A thin transparent film keeps dust away from the patterned mask in a chip-printing machine. It also moves the sharp image between ten and twenty nanometres deeper into the silicon wafer, for the film thicknesses drawn here. A light meter could measure how much light the film transmits, while finding the image shift takes a focus test. Both are calculated here for coherent 193 nm light at small angles, a film of refractive index $n=1.4$ that absorbs nothing, and a lens that shrinks the pattern four times.

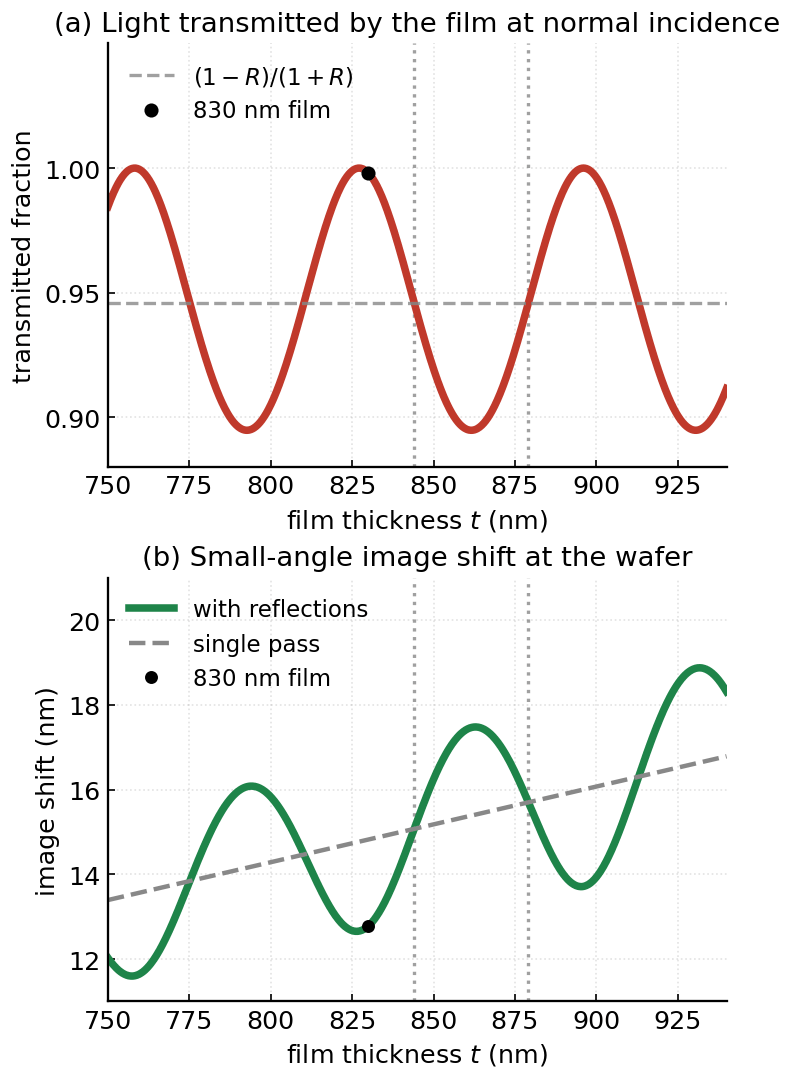

**Panel (a), the red crests.** Waves reflected back and forth inside the film emerge in step with the direct wave, so transmission peaks. The phase of the emerging light then also responds more strongly to a change of path in the film. Call this response $F$, with $F=1$ for a single pass. Both effects come from the same interference, and they rise and fall in proportion:

$$F=\frac{T}{T_0}$$

Here $T$ is the transmitted fraction and $T_0$ is the level of the grey dashed line, set by the fraction $R$ of the light that one face reflects.

**Panel (b), below those crests.** The green curve has its valleys here. For focusing, a film of thickness $t$ acts like a layer of air only $Ft/n$ thick. The missing length shifts the image, reduced by $4^2=16$ because it lies along the axis:

$$\text{shift}=\frac{t}{16}\left(1-\frac{F}{n}\right)$$

A larger $F$ leaves less length missing.

**The two dotted verticals.** Follow either one down through both panels. Where red meets its dashed line, $F=1$, and green must meet the single-pass line. A brightness reading has located a thickness at which reflections leave the focus unchanged.

**Panel (a), the red trough near 862 nm.** Here $T\approx0.895$ and $T_0\approx0.946$, so $F\approx0.946$. The light meter therefore predicts a shift of

$$\frac{862\ \text{nm}}{16}\left(1-\frac{0.946}{1.4}\right)\approx 53.9\ \text{nm}\times0.324.$$

Finish the product, then check it against the green curve directly below.

**Panel (b), the rising green hills.** The red troughs are all equally deep, yet the green hills above the dashed line keep growing. Equal $T$ means equal $F$, which leaves the shift proportional to $t$. From the trough near 793 nm to the one near 862 nm, thickness grows by about 9%. Compare the green heights at those two places: they grow by the same percentage. To turn brightness into focus, you also need the thickness.

**The black dots.** In (a), this film passes almost all the light. In (b), measure how far its dot lies below the single-pass line: reflections have removed roughly a seventh of the shift. Each face still reflects nearly 3%. The waves heading back towards the mask almost cancel, but the reflections inside the film still change the focus.